A periodic bulk calculation leaves the average electrostatic energy of an electron undetermined, and many codes set it to zero. The model below puts two stacks of rigid, neutral atomic planes into one potential, where the averages can be compared. The red line is the lowest level of an isolated plane, a good reference here because neighbouring planes barely overlap. Each black bar is the size of $E^{(0)}$, that level measured from the local average. Compare the lengths of the two bars before reading on.

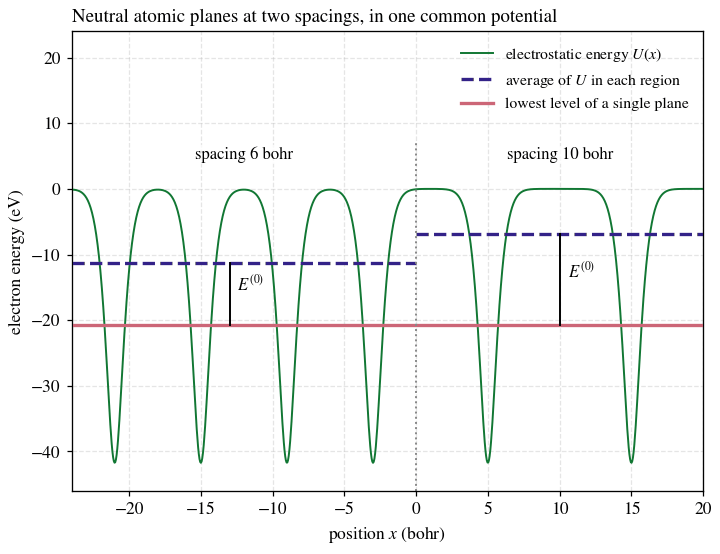

The bars end on the same red line, so their difference in length comes entirely from the step between the dashed lines, about 4.5 eV. Two separate bulk runs, each with its average set to zero, would keep the bars and lose the step. They would put the level on the right 4.5 eV below the one on the left, although in the common potential the two coincide.

**Prediction.** Now change one thing: insert a dipole layer at the dotted line, with a sheet of negative charge at $x=-0.5$ bohr and an equal positive sheet at $x=+0.5$ bohr. Keep all the atomic planes frozen.

Outside the pair the sheets produce no field, so everything to the right should move rigidly. With $\eta$ elementary charges per unit area on each sheet and a separation $d$, an electron's energy there changes by

$$\Delta U=-4\pi e^2\eta d .$$

Choose $\eta$ to bring the right dashed line down to the left one. In atomic units this requires

$$\eta d=\frac{4.5/27.2}{4\pi}\approx0.013\ \text{bohr}^{-1}.$$

For $d=1$ bohr, that is 0.013 charges per bohr², only about 3 % of the 0.437 per bohr² in the positive sheet of each atomic plane.

The redrawn figure should then show:

- one continuous dashed line across both regions;
- a red line broken at the junction, with its right half 4.5 eV lower;
- a green curve that drops steeply between the two added sheets, with the wells on the right unchanged in shape but reaching the bottom edge of the frame;
- two black bars exactly as long as they are now.

The last item is the decisive one. The bulk runs would return the same numbers as before, and this time their difference would be the true offset. The inserted dipole would have made their convention correct for this junction.

Reverse the two sheets and the right half should rise by 4.5 eV instead. The bars would still have their present lengths, so the bulk runs would still place the right level 4.5 eV too low relative to the original alignment, and now 9 eV too low relative to the actual one. All three junctions share the same pair of $E^{(0)}$ values; what distinguishes them is the step between the dashed lines. Here that step follows from the known charges of the frozen planes and the added sheets, but the two $E^{(0)}$ values alone cannot reveal it.